Dear colleague,

The Fowler–Nordheim current through a cell oxide is modulated by the interference of electron waves that run back and forth between the end of the tunnel barrier and the anode. I derive for you the phase of this modulation, the positions of its maxima and the factor by which scattering damps it. I then evaluate the result for a model of 6 nm of SiO₂ on 4H-SiC.

## Premises

**1. Geometry and field.** The cathode fills $x<0$, the oxide $0<x<t$ and the anode $x>t$. The interfaces are planar and abrupt. The oxide holds no charge, and the model contains no image potential. The field has the uniform magnitude $F=V/t$ and drives electrons toward the anode. Here $V$ is the voltage across the oxide, so you must subtract from your terminal voltage the flat-band voltage and the drops in the electrodes. The elementary charge is $q>0$.

**2. Band.** The electron moves in one parabolic band with the same mass $m$ in all three regions. The motion parallel to the interfaces then separates off, and the motion along $x$, with longitudinal energy $E$, obeys

$$-\frac{\hbar^2}{2m}\psi''+U(x)\,\psi=E\,\psi ,$$

with $\psi$ and $\psi'$ continuous. A wave $e^{ikx}$ with $k>0$ moves toward the anode.

**3. Band edge.** I put the zero of energy at the longitudinal energy of the emitted electron, so that $E=0$. The band edge is

$$U(x)=\phi-qFx\quad(0<x<t),\qquad U(x)=\phi-qV-\chi\quad(x>t).$$

The barrier height $\phi$ and the downward step $\chi$ at the anode are positive energies that do not depend on $V$. The anode states at the energies considered are empty, and no wave comes back from the interior of the anode.

**4. Fowler–Nordheim regime.** I take $qV>\phi$. The electron then leaves the barrier inside the oxide, at the turning point $x_t=\phi/(qF)$. It crosses the remaining distance $L$ in the oxide conduction band and arrives at the anode with kinetic energy $K$:

$$K=qV-\phi,\qquad L=t-x_t=\frac{qV-\phi}{qF}. \tag{1}$$

Both $x_t$ and $L$ are taken to be large compared with the length

$$\ell=\left(\frac{\hbar^2}{2mqF}\right)^{1/3}.$$

**5. Scattering.** There is no scattering for $x<x_t$. For $x_t<x<t$, a travelling wave loses the fraction $dx/\lambda$ of its flux on each path element $dx$, and the phase of the remaining wave is unchanged. This defines the mean free path $\lambda$, which I take to be constant and large compared with $\ell$. A scattered electron no longer interferes, does not return to the cathode and is collected by the anode.

## The waves in the oxide

Leave scattering aside for the moment and put $z=(x_t-x)/\ell$. In the oxide $U=qF\ell z$, and by the definition of $\ell$ the wave equation becomes

$$\frac{d^2\psi}{dz^2}=z\,\psi .$$

Its solutions are the Airy functions $\mathrm{Ai}(z)$ and $\mathrm{Bi}(z)$, whose Wronskian is $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$. Write $\zeta=\tfrac23|z|^{3/2}$. Deep in the barrier, where $z\gg1$, their asymptotic forms are

$$\mathrm{Ai}\simeq\frac{e^{-\zeta}}{2\sqrt\pi\,z^{1/4}},\qquad \mathrm{Bi}\simeq\frac{e^{\zeta}}{\sqrt\pi\,z^{1/4}}. \tag{2}$$

Well beyond the turning point, where $-z\gg1$, the combinations $w_\pm=\mathrm{Bi}\pm i\,\mathrm{Ai}$ become

$$w_\pm\simeq\frac{e^{\pm i(\zeta+\pi/4)}}{\sqrt\pi\,|z|^{1/4}}. \tag{3}$$

In that region $d\zeta/dx=|z|^{1/2}/\ell$, which equals the local wave number

$$k(x)=\frac{\sqrt{2mqF(x-x_t)}}{\hbar}.$$

Thus $w_+$ runs toward the anode and $w_-$ runs back. When (2) or (3) is differentiated, the term from the factor $|z|^{-1/4}$ has the relative size $1/(4|z|^{3/2})$. Premise 4 makes $|z|$ large at both interfaces, so there I keep the derivative of the exponential and drop this term.

The values of $2\zeta$ at the two interfaces govern everything that follows. At the cathode it is the tunnelling exponent

$$G=\frac{2}{\hbar}\int_0^{x_t}\sqrt{2m(\phi-qFx)}\,dx=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar qF}. \tag{4}$$

At the anode it is the phase gathered on the way from the turning point to the anode and back:

$$\Theta=2\int_{x_t}^{t}k\,dx=\frac{2\sqrt{2mqF}}{\hbar}\cdot\frac23L^{3/2}=\frac{4\sqrt{2m}\,(qV-\phi)^{3/2}}{3\hbar qF}. \tag{5}$$

The last step uses $L$ from (1).

## Reflection at the anode

Just inside the oxide at $x=t$, let the outgoing wave have the value $a$ and the returning wave the value $b$. The wave number there is $k_L=\sqrt{2mK}/\hbar$. The anode carries a single outgoing wave with wave number $k_a=\sqrt{2m(K+\chi)}/\hbar$. Continuity of $\psi$ gives this wave the value $a+b$, and continuity of $\psi'$ then requires

$$ik_L(a-b)=ik_a(a+b).$$

Solving for the ratio gives the reflection amplitude

$$r=\frac ba=\frac{k_L-k_a}{k_L+k_a}=-\frac{\sqrt{K+\chi}-\sqrt K}{\sqrt{K+\chi}+\sqrt K}. \tag{6}$$

By (5), the term dropped from the derivative of (3) has the relative size $1/(3\Theta)$ at the anode. It would add $ik_L/(3\Theta)$ to the numerator $k_L-k_a$, so I add the premise of a strong step,

$$S=3\Theta\,\frac{k_a-k_L}{k_L}\gg1 .$$

The amplitude (6) is real and lies between $-1$ and $0$. Its magnitude falls with voltage, and its phase is $\pi$.

## The round trip with scattering

Because $\lambda\gg\ell$, the attenuation over a few lengths $\ell$ around the turning point drops out at leading order. In the barrier and in that neighbourhood the wave is therefore a combination of Airy functions, which I write with two constants $C$ and $g$:

$$\psi=C\,(w_+-g\,w_-)=C\left[(1-g)\,\mathrm{Bi}+i(1+g)\,\mathrm{Ai}\right]. \tag{7}$$

By premise 5, the flux of a travelling wave falls by $e^{-L/\lambda}$ on one crossing of the distance $L$. Flux is quadratic in the amplitude, so the amplitude falls by $e^{-L/2\lambda}$. The outgoing wave consequently reaches the anode with the value

$$a=C\,w_+\,e^{-L/2\lambda}.$$

The returning wave must have the form given in (7) after it has crossed the distance $L$. It therefore starts from the anode with the larger value

$$b=-C\,g\,w_-\,e^{+L/2\lambda}.$$

In both expressions $w_\pm$ is taken at $x=t$, where (3) and (5) give $w_-/w_+=e^{-i(\Theta+\pi/2)}$. Setting $b/a=r=-|r|$ fixes $g$:

$$g=\rho\,e^{i\Phi},\qquad \rho=|r|\,e^{-L/\lambda},\qquad \Phi=\Theta+\frac\pi2 . \tag{8}$$

You can read $g$ as the factor that multiplies the wave on one round trip. The path covers the distance $L$ twice and the amplitude decays over the length $2\lambda$, which gives the exponent $L/\lambda$.

The constant in $\Phi$ is the sum of two reflection phases. The anode contributes $\pi$. A wave that returns to the turning point is reflected into the solution that decays into the barrier, $\mathrm{Ai}=(w_+-w_-)/2i$. By (3), the ratio of its outgoing to its incoming part is $-e^{i\pi/2}e^{2i\zeta}$, so the turning point contributes $-\pi/2$.

## The flux through the barrier

The particle flux is

$$j=\frac{\hbar}{m}\,\mathrm{Im}\,(\psi^*\psi')=-\frac{\hbar}{m\ell}\,\mathrm{Im}\left(\psi^*\frac{d\psi}{dz}\right).$$

Insert the second form of (7). The products $\mathrm{Ai}\,\mathrm{Ai}'$ and $\mathrm{Bi}\,\mathrm{Bi}'$ have real coefficients and drop out. The cross terms give

$$\mathrm{Im}\left(\psi^*\frac{d\psi}{dz}\right)=|C|^2\left(\mathrm{Re}\left[(1-g^*)(1+g)\right]\right)\left(\mathrm{Bi}\,\mathrm{Ai}'-\mathrm{Ai}\,\mathrm{Bi}'\right).$$

The real part equals $1-\rho^2$, and the last bracket is $-1/\pi$. Hence

$$j=\frac{\hbar\,|C|^2}{\pi m\ell}\,(1-\rho^2). \tag{9}$$

This flux includes the electrons that are scattered later. To see it, follow a unit of outgoing flux from the turning point and write $\eta=e^{-L/\lambda}$. The part $1-\eta$ is scattered on the way out, the part $\eta(1-r^2)$ enters the anode unscattered, and the part $\eta r^2(1-\eta)$ is scattered on the way back. By premise 5 the anode collects all three, and their sum is $1-\eta^2r^2=1-\rho^2$, the factor in (9).

It remains to express $C$ through the wave at the cathode. By (2) and (4), the ratio of the Ai term to the Bi term of (7) at $x=0$ has a magnitude of at most $\tfrac12e^{-G}(1+\rho)/(1-\rho)$. I add the premise of an opaque barrier, $e^{-G}\ll1-\rho$, and drop the Ai term there. With $\kappa=\sqrt{2m\phi}/\hbar$, the value of $z^{1/2}$ at the cathode is $\kappa\ell$, and (2) gives

$$|\psi(0)|^2=\frac{|C|^2\,|1-g|^2\,e^{G}}{\pi\kappa\ell},\qquad \psi'(0)=-\kappa\,\psi(0). \tag{10}$$

The second relation is the boundary condition that the cathode wave has to satisfy. It contains neither $r$, $\lambda$ nor $\Theta$, so $|\psi(0)|^2$ is a property of the cathode and the barrier and does not oscillate with $\Theta$. Eliminating $|C|^2$ between (9) and (10), with $|1-g|^2=1-2\rho\cos\Phi+\rho^2$, yields

$$j=\frac{\hbar\kappa}{m}\,|\psi(0)|^2\,e^{-G}\,M,\qquad M=\frac{1-\rho^2}{1-2\rho\cos\Phi+\rho^2}. \tag{11}$$

## The modulated current

Suppose first that all emitted electrons share one longitudinal energy. By premise 2, this holds for an accumulation layer with a single occupied subband, whatever the motion parallel to the interface. Summing $|\psi(0)|^2$ over the electrons gives their density $N_0$ at the interface, and the current density is

$$J=J_0\,M,\qquad J_0=qN_0\,\frac{\hbar\kappa}{m}\,e^{-G}. \tag{12}$$

Here $J_0$ is the current without reflection, with the Fowler–Nordheim exponent (4).

The factor $M$ is the real part of $(1+g)/(1-g)$. Since $\rho<1$, the geometric series in $g$ converges and gives

$$M=1+2\sum_{p=1}^{\infty}\rho^{\,p}\cos p\Phi . \tag{13}$$

The term of order $p$ is the interference of waves that differ by $p$ round trips, and it is damped by $e^{-pL/\lambda}$. To first order in $\rho$ the result is

$$\frac{J}{J_0}\simeq1+2|r|\,e^{-L/\lambda}\cos\left[\frac{4\sqrt{2m}\,(qV-\phi)^{3/2}}{3\hbar qF}+\frac\pi2\right]. \tag{14}$$

Equations (12) and (13) hold under premises 1 to 5, for a strong step, an opaque barrier and a single longitudinal energy, and (14) requires $\rho\ll1$ in addition. At fixed $\rho$ the average of (13) over a period of $\Phi$ is 1. Scattering thus reduces the modulation and leaves this average at $J_0$.

## Positions of the maxima

At fixed $\rho$, the factor $M$ moves between the envelopes

$$M_+=\frac{1+\rho}{1-\rho},\qquad M_-=\frac{1-\rho}{1+\rho}.$$

It touches the upper one when $\Phi=2\pi n$ with integer $n$. I call these points the crests and their voltages $V_n$. They satisfy

$$\Theta(V_n)=2\pi\left(n-\tfrac14\right), \tag{15}$$

so successive crests differ in phase by $2\pi$. With $F=V/t$, equation (15) reads

$$\frac{(qV_n-\phi)^{3/2}}{qV_n}=\frac{3\pi\hbar}{2\sqrt{2m}\;t}\left(n-\tfrac14\right). \tag{16}$$

If you know $\phi$ and $t$, a plot of the left side against $n$ is a straight line whose slope gives you $m$, independently of $\lambda$ and $\chi$.

The logarithmic derivative of (5), taken at fixed $t$, is $\frac{3}{2}\frac{q}{K}-\frac{1}{V}$. Therefore

$$\frac{d\Theta}{dV}=\frac{\Theta}{2}\,\frac{qV+2\phi}{VK}. \tag{17}$$

This is positive, so each $n\ge1$ has a single crest voltage. The local period in voltage is $2\pi/(d\Theta/dV)$.

The maxima of the factor $M$ of (11), as a function of voltage, lie slightly off the crests when $\rho$ varies slowly with $\Phi$. Define the decay per unit phase, $\gamma=-d\ln\rho/d\Phi$. From (6), $d\ln|r|/dK=-1/\sqrt{K(K+\chi)}$, and from (1), $dL/dV=t\phi/(qV^2)$. Together they give

$$\gamma=\left[\frac{q}{\sqrt{K(K+\chi)}}+\frac{t\,\phi}{qV^2\lambda}\right]\Big/\frac{d\Theta}{dV}. \tag{18}$$

With $D$ for the denominator of $M$ in (11), the two partial derivatives are

$$\frac{\partial M}{\partial\Phi}=-\frac{2\rho(1-\rho^2)\sin\Phi}{D^2},\qquad \frac{\partial M}{\partial\rho}=\frac{2\left[(1+\rho^2)\cos\Phi-2\rho\right]}{D^2}.$$

A maximum requires $\partial M/\partial\Phi=\gamma\rho\,\partial M/\partial\rho$, that is,

$$(1-\rho^2)\sin\Phi=-\gamma\left[(1+\rho^2)\cos\Phi-2\rho\right].$$

Put $\Phi=2\pi n+\delta_n$ and take $\gamma\ll1$. To first order the left side is $(1-\rho^2)\delta_n$ and the right side is $-\gamma(1-\rho)^2$, so

$$\delta_n=-\gamma\,\frac{1-\rho}{1+\rho}, \tag{19}$$

with $\gamma$ and $\rho$ taken at $V_n$. The maxima of the leading-order factor (11) thus lie below its crests. By (17) and (18), $\delta_n$ is of order $1/\Theta$, as are the phase terms dropped in (3) and (6). It therefore gives the offset between maximum and crest within (11), and is one part of the correction of that order to the voltages (16).

## Reading off the mean free path

On a plot of $\ln J$ against $V$, the vertical distance between the two envelopes is

$$\Delta=\ln\frac{M_+}{M_-}=4\,\mathrm{artanh}\,\rho ,$$

in which $J_0$ has cancelled. You therefore obtain $\rho=\tanh(\Delta/4)$ without knowing the supply of electrons. By (8),

$$\ln\frac{\rho}{|r|}=-\frac{L}{\lambda}, \tag{20}$$

so the left side plotted against $L$ is a straight line of slope $-1/\lambda$. The division by $|r|$ matters because $|r|$ falls as $L$ grows. If you attributed the whole decay of $\rho$ to scattering, you would obtain a mean free path shorter than $\lambda$.

## Emission from a Fermi sea

A cathode that emits over a range of longitudinal energies changes both the amplitude and the phase. Take a degenerate electron gas at zero temperature, with its Fermi level at $E=0$ and a flat band edge at $-W$. At the Fermi level the wave number is $k_c=\sqrt{2mW}/\hbar$.

An incident wave of unit amplitude, together with its reflection, satisfies $\psi'(0)+ik_c\psi(0)=2ik_c$. With the boundary condition in (10), this gives $|\psi(0)|^2=4k_c^2/(k_c^2+\kappa^2)$. Dividing (11) by the incident flux $\hbar k_c/m$ gives the transmission probability

$$T=P\,e^{-G}M,\qquad P=\frac{4k_c\kappa}{k_c^2+\kappa^2}=\frac{4\sqrt{W\phi}}{W+\phi}. \tag{21}$$

Now consider the longitudinal energy $E=-\varepsilon$. The occupied transverse states number $m\varepsilon/(2\pi\hbar^2)$ per unit area and spin direction. Each carries the incident flux $d\varepsilon/(2\pi\hbar)$ in the interval $d\varepsilon$. With two spin directions,

$$J=\frac{qm}{2\pi^2\hbar^3}\int_0^W\varepsilon\,T(\varepsilon)\,d\varepsilon . \tag{22}$$

Lowering the energy by $\varepsilon$ replaces $\phi$ by $\phi+\varepsilon$, $K$ by $K-\varepsilon$ and $W$ by $W-\varepsilon$. Expanding (4) and (5) to first order gives

$$G(\varepsilon)\simeq G+\frac{\varepsilon}{d},\qquad \Phi(\varepsilon)\simeq\Phi-\frac{s\,\varepsilon}{d},\qquad d=\frac{\hbar qF}{2\sqrt{2m\phi}},\qquad s=\sqrt{\frac K\phi}.$$

The integrand is thus confined to $\varepsilon$ of order $d$. Since $d=qF\ell/(2\kappa\ell)$ and $\kappa\ell\gg1$, premises 4 and 5 make $d$ small compared with $\phi$, $K$ and $qF\lambda$. The second-order terms of $G$ and $\Phi$ at $\varepsilon=d$ are $d/(4\phi)$ and $d/(4\sqrt{K\phi})$, and I drop them. For the same reason $\rho$ can be taken at $\varepsilon=0$. With the further premise $W\gg d$, so can $P$, and the upper limit can be moved to infinity.

Each harmonic of (13) then calls for the integral

$$\int_0^\infty\varepsilon\,e^{-(1+ips)\varepsilon/d}\,d\varepsilon=\frac{d^2}{(1+ips)^2}=\frac{d^2\,e^{-2i\arctan ps}}{1+p^2s^2}.$$

Summing the harmonics gives

$$J=\frac{q^3F^2P\,e^{-G}}{16\pi^2\hbar\,\phi}\left[1+2\sum_{p=1}^\infty\frac{\rho^{\,p}\cos\left(p\Phi-2\arctan ps\right)}{1+p^2s^2}\right]. \tag{23}$$

The factor in front is the Fowler–Nordheim law. The first harmonic keeps the damping $e^{-L/\lambda}$ and acquires the further factor $1/(1+s^2)=\phi/(qV)$. Its phase lags behind $\Phi$ by $2\arctan s$, which grows with voltage. For such a cathode it is $\Theta-2\arctan s$ that advances by $2\pi$ between the crests of the first harmonic, and you must divide the amplitude by $\phi/(qV)$ before using (20).

## Illustration: 6 nm of SiO₂ on 4H-SiC

Let the SiC be the cathode, with one occupied subband in an accumulation layer, and let the gate be the anode. For the model I assume a barrier $\phi=$ 2.7 eV measured from that subband, a mass of 0.4 free-electron masses, an anode step $\chi=$ 3 eV and a mean free path $\lambda=$ 4 nm. The results below rest on these assumed parameters and belong to the model.

Solving (16) for three successive crests, and using (1), (6), (8) and (19), gives:

| $n$ | $V_n$ (V) | $F$ (V/nm) | $L$ (nm) | $\lvert r\rvert$ | $e^{-L/\lambda}$ | $\rho$ | $M_+$ | $\delta_n$ (rad) |
|---|---|---|---|---|---|---|---|---|
| 2 | 4.16 | 0.693 | 2.11 | 0.272 | 0.591 | 0.161 | 1.38 | −0.052 |
| 3 | 4.90 | 0.817 | 2.70 | 0.212 | 0.510 | 0.108 | 1.24 | −0.045 |
| 4 | 5.69 | 0.949 | 3.15 | 0.172 | 0.455 | 0.0782 | 1.17 | −0.040 |

Over these three points, the smallest values of the ratios that the premises require to be large are $L/\ell=$ 4.1, $x_t/\ell=$ 6.1 and $\lambda/\ell=$ 7.8. The step at the anode has $S\ge$ 25, to the figures given. The smallest tunnelling exponent is $G=$ 20.2.

The compiled band gap of 4H-SiC is $E_g=$ 3.26 eV (Deguchi 2016). The subband lies above the conduction-band edge at the interface, so the valence-band top there lies at least $E_g$ below the subband. An electron from that energy has no classically allowed region in the oxide while $qV<\phi+E_g$, that is, below 5.96 V. All three crests lie below this voltage, so such electrons add no round-trip oscillation there.

Compared with an oxide without scattering, one with $\lambda=$ 4 nm has a weaker modulation but the same crest voltages, as you see in the plot of $M$ from (11) against $V$ for $t=$ 6 nm and the assumed $\phi$, $m$ and $\chi$. The curve with scattering touches its upper envelope $M_+$ at the three crests, 4.16 V, 4.90 V and 5.69 V. Even without scattering the oscillation shrinks as the voltage rises, because $|r|$ falls.

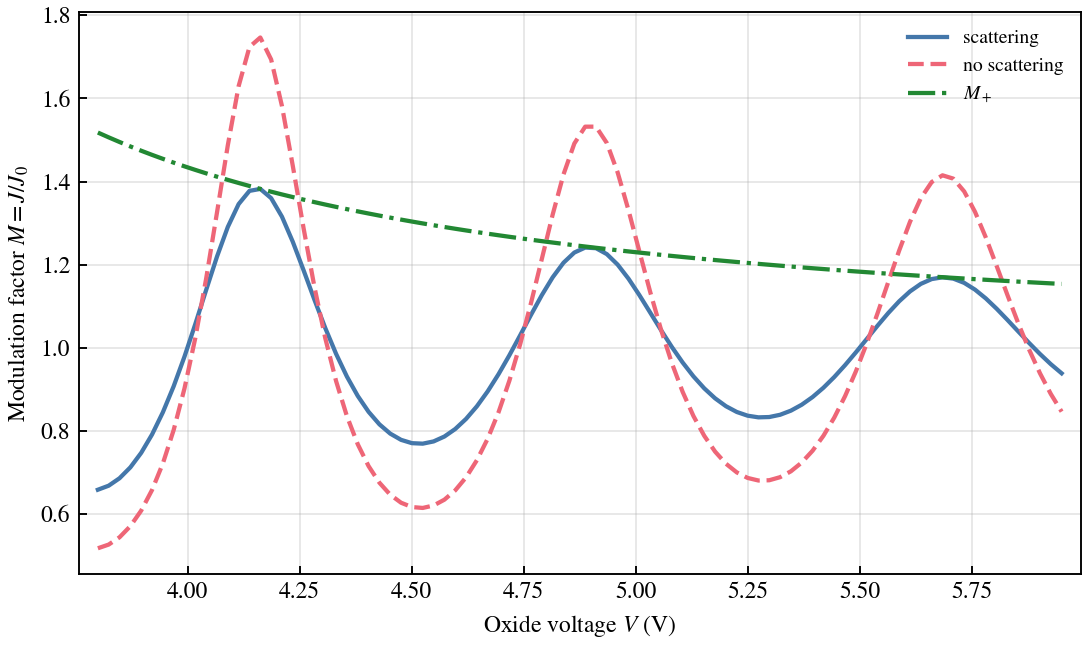

The local period at the middle crest, from (17), is 0.762 V.  At the middle crest the current exceeds $J_0$ by 24.2 percent, against 53.7 percent without scattering. If you fitted the fall of $\rho$ from the first to the last crest of the table without dividing by $|r|$, you would find a mean free path of 1.45 nm in place of the assumed 4 nm.

If the cathode were instead a Fermi sea with the same $\phi$, the energy scale at $V_3$ would be $d=$ 76.7 meV. For $W\gg d$, equation (23) multiplies the first harmonic at that voltage by 0.551 and delays its phase by 1.47 rad, which moves the crest $n=3$ from 4.90 V to 5.09 V.